# Hybrid and local-energy weights in auxiliary-field quantum Monte Carlo: limits and scaling

## The two weights

Auxiliary-field quantum Monte Carlo applies the projector $e^{-\beta H}$ in $M=\beta/\tau$ steps to a walker, a Slater determinant $|\Phi\rangle$ that carries a weight. The projection time $\beta$ and the time step $\tau$ are imaginary times divided by $\hbar$, so both are inverse energies. In a finite orbital basis, factorising the Coulomb integrals gives

$$H=H_1-\tfrac12\sum_g v_g^2 ,$$

where $H_1$ is a one-body operator and each $v_g$ is $i$ times a Hermitian one-body operator. A fixed trial state defines the mixed average $\langle A\rangle=\langle\Psi_T|A|\Phi\rangle/\langle\Psi_T|\Phi\rangle$ and the local energy $E_L=\langle H\rangle$.

Each step draws independent standard normal fields $x_g$. The symbol $\mathbb E$ denotes the unweighted average over them, and dot products carry no complex conjugation. The Hubbard–Stratonovich transformation gives $e^{-\tau H}=\mathbb E\,B(x)+O(\tau^2)$, with

$$B(x)=e^{-\tau H_1/2}\,e^{\sqrt\tau\,x\cdot v}\,e^{-\tau H_1/2}.$$

Shifting the fields by a force bias $\bar x$ moves the walker to $B(x-\bar x)|\Phi\rangle$. With a constant reference energy $E_T$, the importance factor of this move is

$$I=\langle B(x-\bar x)\rangle\,\exp\!\left(x\cdot\bar x-\tfrac12\bar x\cdot\bar x+\tau E_T\right).$$

The **hybrid rule** multiplies the weight by $|I|$. The **local-energy rule** multiplies it by $\exp[-\tau(\mathrm{Re}\,E_L-E_T)]$, with $E_L$ taken before the step. Both also apply the phaseless factor $\max(0,\cos\alpha)$, where $\alpha$ is the phase of $\langle B(x-\bar x)\rangle$.

We drive both rules with the same fields and use no branching. On a surviving path, each step then multiplies the ratio of the weights by $e^{\mathrm{Re}\,D}$, where

$$D=\ln I+\tau(E_L-E_T).$$

## Why the weights agree

Take a nonzero overlap $\langle\Psi_T|\Phi\rangle$ and a bias of order $\sqrt\tau$. We expand at fixed $x$ and take moments order by order. With $y=x-\bar x$ and $C_{gh}=\langle v_gv_h\rangle-\langle v_g\rangle\langle v_h\rangle$,

$$\ln\langle B(y)\rangle=\sqrt\tau\,y\cdot\langle v\rangle+\frac\tau2\sum_{gh}y_gy_hC_{gh}-\tau\langle H_1\rangle+O(\tau^{3/2}).$$

The part of $\ln I$ of order $\sqrt\tau$ is $x\cdot(\sqrt\tau\langle v\rangle+\bar x)$. The optimal bias $\bar x=-\sqrt\tau\langle v\rangle$ cancels it and leaves

$$\ln I=\tau\Big[E_T-\langle H_1\rangle+\tfrac12\langle v\rangle\cdot\langle v\rangle+\tfrac12\sum_{gh}x_gx_hC_{gh}\Big]+O(\tau^{3/2}).$$

Substituting $E_L=\langle H_1\rangle-\tfrac12\langle v\rangle\cdot\langle v\rangle-\tfrac12\mathrm{tr}\,C$ gives the central result:

$$\boxed{\ln I=-\tau(E_L-E_T)+Q+O(\tau^{3/2}),\qquad Q=\frac\tau2\sum_{gh}(x_gx_h-\delta_{gh})C_{gh}.}$$

Gaussian fields obey $\mathbb E\,x_gx_h=\delta_{gh}$ and $\mathbb E(x_gx_h-\delta_{gh})(x_kx_l-\delta_{kl})=\delta_{gk}\delta_{hl}+\delta_{gl}\delta_{hk}$. Hence

$$\mathbb E\,Q=0,\qquad \mathbb E|Q|^2=\tfrac12\tau^2\Lambda^2,\qquad \Lambda^2=\sum_{gh}\left|\frac{C_{gh}+C_{hg}}2\right|^2 .$$

Suppose that the normalised overlap stays above a fixed positive bound throughout a run, so that the expansion coefficients are bounded. The run contains $\beta/\tau$ terms $Q_k$, one for each step. Each has zero mean whatever the earlier fields were, so different steps are uncorrelated and their mean squares add:

$$\sigma^2\equiv\mathbb E\Big|\sum_{k=1}^MQ_k\Big|^2\simeq\frac\tau2\int_0^\beta\mathbb E\,\Lambda^2\,d\beta'.$$

The quantity $D$ is unchanged when $\sqrt\tau$ and $x$ both change sign. Its $\tau^{3/2}$ term is therefore odd in $x$, has zero mean, and sums to a root-mean-square value of order $\tau$. The $\tau^2$ terms also sum to order $\tau$.

With this bound on the overlap and at fixed $\beta$, the logarithm of the weight ratio thus vanishes as $\sqrt\tau$, and the two weights agree as $\tau\to0$.

A bias that misses the optimum by $\sqrt\tau\,b$, with a constant vector $b$, leaves the term $\sqrt\tau\,x\cdot b$ in each step. These terms accumulate a mean square $\beta\sum_g|b_g|^2$, which does not shrink with the step.

## Dimensional analysis

The fields are pure numbers and $v_g$ has the dimension of the square root of an energy. Thus $C$ and $\Lambda$ are energies. One step is governed by the group $\tau\Lambda$, and a run at constant $\Lambda$ by $\sigma^2=\beta\tau\Lambda^2/2$. Halving $\sigma$ takes four times as many steps.

## A model of the stretched H₁₀ chain

We assume a model with an even number $N$ of atoms, one orthonormal orbital per atom and $N$ electrons. It has a nearest-neighbour hopping energy $t$ and an on-site repulsion $U$:

$$H=-t\sum_{j=1}^{N-1}\sum_{\mu=\uparrow,\downarrow}\left(c^\dagger_{j\mu}c_{j+1,\mu}+\text{h.c.}\right)+\frac U2\sum_{j=1}^N(n_j-1)^2 .$$

Here $c^\dagger_{j\mu}$ creates an electron and $n_j$ counts the electrons on atom $j$. The hopping term is $H_1$, and $v_j=i\sqrt U\,(n_j-1)$. Dissociation is the limit $t/U\to0$. 

The trial determinant groups the atoms into adjacent pairs. In each pair, the spin-up orbital has amplitudes $(\cos\theta,\sin\theta)$ and the spin-down orbital $(\sin\theta,\cos\theta)$. Define $s=\sin2\theta$, with $0\le s\le1$. The value $s=1$ is the spin-restricted trial, and $s=0$ fixes one electron on each atom.

The charge difference $q=n_1-n_2$ of a pair equals $+2$ or $-2$ with probability $s^2/4$ each, and is zero otherwise. For a walker equal to the trial, $\langle v\rangle=0$ and $C$ consists of $N/2$ blocks

$$-\frac{Us^2}{2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

Each block has eigenvalues $0$ and $\lambda=-Us^2$. With one standard normal variable $z=(x_1-x_2)/\sqrt2$ for each pair $p$,

$$Q=-\frac{\tau Us^2}{2}\sum_{p=1}^{N/2}(z_p^2-1),\qquad \Lambda=Us^2\sqrt{N/2}.$$

### Chain length

The spread of $Q$ grows as $\sqrt N$. For $N=2$, $Q$ is a shifted and reflected squared normal variable, bounded above by $\tau Us^2/2$. Since $z^2-1$ has variance 2 and third moment 8, the skewness of $Q$ is $-4/\sqrt N$. For large $N$ the central limit theorem makes $Q$ Gaussian, with this skewness as the leading correction. Its magnitude falls through 1 at $N=16$.

### Hopping

The trial energy per pair is $-2ts+Us^2/2$, because hopping between pairs has zero expectation value. Its minimum lies at $s=\min(1,2t/U)$, which gives

$$\Lambda=\sqrt{N/2}\times\begin{cases}U,&U\le2t,\\ 4t^2/U,&U\ge2t.\end{cases}$$

The crossover is at $U=2t$. Towards dissociation, $\Lambda$ vanishes as $t^2$ for the optimised trial, whereas it stays at $U\sqrt{N/2}$ for the restricted trial.

## A closed form at dissociation

Set $t=0$ and keep $s$ as a free parameter. The pairs now evolve independently, and each walker pair is $e^{i\varphi q}$ applied to the trial pair. Its overlap is

$$\Omega(\varphi)=1-s^2\sin^2\varphi .$$

Write $f=\ln\Omega$, $\epsilon=\tau U$ and $a=\sqrt{\epsilon/2}$, with primes on $f$ denoting derivatives in $\varphi$. Then $\langle q\rangle=-if'$, and the local energy of the pair is $U\langle q^2\rangle/4=-U(f''+f'^2)/4$.

The optimal bias of $z$ is $-af'$, so a step moves $\varphi$ to $\varphi+az+a^2f'$. Inserting this into $I$ gives, per pair,

$$D=f(\varphi+az+a^2f')-f(\varphi)-azf'-a^2f'^2-\tfrac12a^2f''.$$

Its leading term is $a^2f''(z^2-1)/2$, which is $Q$ with $\lambda=Uf''/2$. For $s=0$, $D$ vanishes at every step size. For $s<1$, the overlap is at least $1-s^2$. The next three subsections take $s=1$, for which $\Omega=\cos^2\varphi$ has a node and $\lambda=-U/\Omega$.

### Time step

At $\varphi=0$ the closed form is $D=\ln\cos^2(az)+a^2$.

**Small steps.** Expansion gives $D=a^2(1-z^2)-a^4z^4/6+\dots$ The covariance of $z^2$ and $z^4$ is 12, so

$$\mathbb E\,D=-\frac{\epsilon^2}{8}+O(\epsilon^3),\qquad \mathrm{Var}\,D=\frac{\epsilon^2}{2}\left[1+\epsilon+O(\epsilon^2)\right].$$

**Large steps.** Use the Fourier series

$$\ln\cos^2u+2\ln2=-2\sum_{k\ge1}\frac{(-1)^k}{k}\cos2ku$$

with $\mathbb E\cos(2kaz)=e^{-k^2\epsilon}$. The square of the series has the constant term $2\sum_k k^{-2}=\pi^2/3$, and its $\cos2u$ coefficient is $-4\sum_k 1/[k(k+1)]=-4$. Therefore

$$\mathbb E\,D\simeq\frac\epsilon2-2\ln2+2e^{-\epsilon},\qquad \mathrm{Var}\,D\simeq\frac{\pi^2}{3}-4e^{-\epsilon}.$$

The variance saturates while the mean grows linearly. The leading variances of the two regimes cross at $\tau_cU=\pi\sqrt{2/3}$.

A plateau at $\pi^2/3$ ends the growth of the variance of $D$, plotted here from the full Fourier series for one pair with $t=0$, $s=1$ and $\varphi=0$. The assumed repulsion $U$ enters only through $\epsilon=\tau U$. The curve follows $\epsilon^2/2$ at small steps, rises above it at intermediate ones, and is already close to the plateau at $\tau_c$, where the two limits cross.

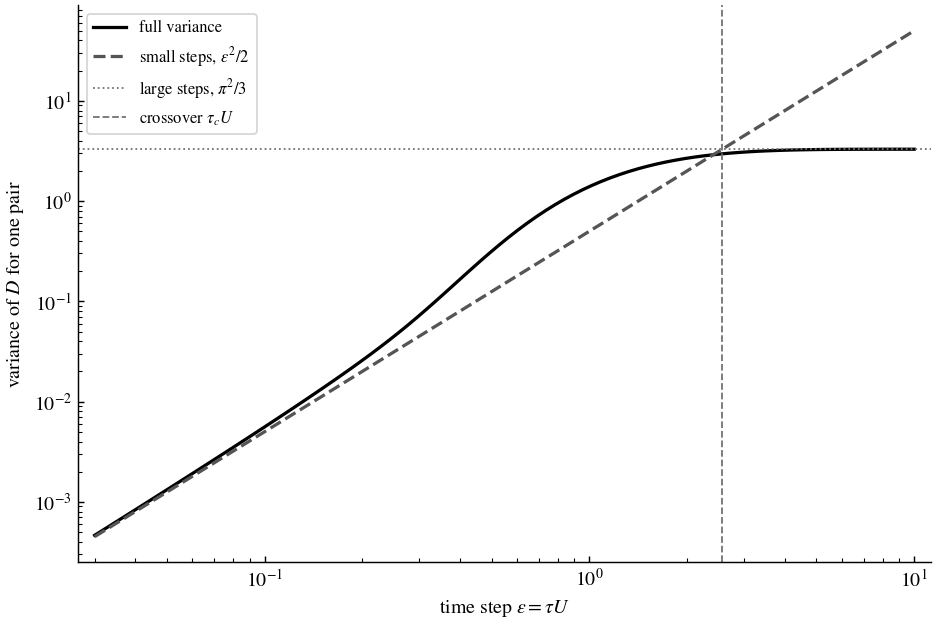

For $E_T=0$, the mean hybrid factor is $\mathbb E\cos^2(az)=(1+e^{-\epsilon})/2$. This equals $\langle e^{-\tau H}\rangle$, since the pair has energy $0$ or $U$ with equal probability. The local-energy factor is $e^{-\epsilon/2}$, so the ratio of the mean factors is $\cosh(\epsilon/2)=1+\epsilon^2/8+\dots$

### Overlap

Near the node put $\varphi=\pi/2-d$, so that $\Omega\simeq d^2$. Let $a$ and $d$ tend to zero at fixed $\eta=a/d$, where $\eta^2\simeq\epsilon/(2\Omega)$. The closed form becomes

$$D=2\ln|1-\eta z+2\eta^2|+2\eta z-3\eta^2 .$$

At fixed $z$ its two regimes are

$$D=\begin{cases}\eta^2(1-z^2)+\eta^3\left(4z-\tfrac23z^3\right)+O(\eta^4),&\eta\ll1,\\ -3\eta^2+2\eta z+2\ln(2\eta^2)+O(1/\eta),&\eta\gg1.\end{cases}$$

The crossover $\eta=1$ lies at the overlap $\Omega_c=\tau U/2$.

The local energy is $E_L=U(1-\tan^2\varphi)/2$, so $-\tau E_L\to\eta^2$. For $\Omega\ll\Omega_c$, the logarithm of the local-energy factor is thus $+\eta^2$, while that of the hybrid factor is $-2\eta^2$ at leading order. One rule amplifies the walker and the other suppresses it. The limits $\tau\to0$ and $\Omega\to0$ do not commute.

### Projection time

As $\tau\to0$, each angle diffuses with drift $-U\tan\varphi$ and variance $U/2$ per unit projection time. The generator of this diffusion, which gives the rate of change of averages, is

$$\mathcal L=\frac U4\,\partial_\varphi^2-U\tan\varphi\,\partial_\varphi .$$

From here on, $\sigma$ denotes the diffusion-limit spread, defined by evaluating the integral for $\sigma^2$ on this diffusion, starting from $\varphi=0$. With $\lambda=-U\sec^2\varphi$ for each pair,

$$\sigma^2=\frac{N\tau U^2}{4}\int_0^\beta\mathbb E\sec^4\varphi\;d\beta'.$$

**Short runs.** Since $\mathcal L\sec^4\varphi=U\sec^6\varphi$, the integrand starts as $1+\beta'U$. For $\beta U\ll1$,

$$\sigma^2\simeq\frac N4(\tau U)(\beta U)\left(1+\frac{\beta U}{2}\right).$$

**Long runs.** The stationary density on $|\varphi|<\pi/2$ is $8\cos^4\varphi/(3\pi)$, under which $\sec^4\varphi$ has the mean $8/3$. To find the correction, take

$$G=2\sec^2\varphi-\tfrac83\ln\cos\varphi,\qquad \mathcal LG=U\left(\tfrac83-\sec^4\varphi\right).$$

Integrating over the run gives $U\int_0^\beta\mathbb E\sec^4\varphi\,d\beta'=\tfrac83\beta U-[\mathbb E\,G-G(0)]$. The bracket tends to its stationary value $\tfrac83(\ln2-\tfrac13)$. For $\beta U\gg1$,

$$\sigma^2\simeq\frac23N\tau U\left(\beta U-\ln2+\frac13\right).$$

The diffusion depends on time through $\beta U$, so the regimes cross at $\beta U$ of order one. In both, a fixed $\sigma$ requires $\tau\propto1/N$. For $N\tau U\ll1$, the spread reaches $\sigma=1$ at

$$\beta_cU=\frac{3}{2N\tau U}+\ln2-\frac13 .$$

Under the stationary density, a pair has $\Omega<\Omega_c$ with probability $16\,\Omega_c^{5/2}/(15\pi)$ at leading order. The expected number of such steps in a run scales as $\beta\tau^{3/2}$ and vanishes with $\tau$.

## Numbers for the ten-atom chain

Take $N$ = 10, with the assumed model parameters $U$ = 16 eV and $t$ = 0.5 eV. The optimised trial then has $s$ = 0.0625. Choose $\tau$ = 0.0002 eV⁻¹ and $\beta$ = 1 eV⁻¹, so that $\tau U$ = 0.0032 and $\beta U$ = 16. All results below belong to the model.

For one step from a walker equal to the trial:

| Quantity | Restricted trial | Optimised trial |
|---|---|---|
| $\Lambda$ (eV) | 35.8 | 0.140 |
| Root-mean-square $Q$ | 0.00506 | 1.98 × 10⁻⁵ |
| Skewness of $Q$ | −1.26 | −1.26 |

Optimising the trial reduces the single-step spread by a factor of 256.

For the restricted trial at $t=0$:

| Quantity | Value |
|---|---|
| Step crossover $\tau_c$ | 0.160 eV⁻¹ |
| Overlap crossover $\Omega_c$ | 0.0016 |
| Diffusion-limit spread $\sigma$ | 0.578 |
| Projection time $\beta_c$ | 2.95 eV⁻¹ |
| Step that gives $\sigma$ = 0.1 | 5.99 × 10⁻⁶ eV⁻¹ |

The chosen step is below one hundredth of $\tau_c$, yet for a run of 5000 steps the diffusion-limit spread $\sigma$ is 114 times the root-mean-square $Q$ of the first step.

The same Hamiltonian defines a model of ten singly occupied defect levels in a row in a semiconductor. With an assumed $U$ = 0.5 eV and the same $t/U$, every dimensionless result above carries over at $\tau$ = 0.0064 eV⁻¹ and $\beta$ = 32 eV⁻¹.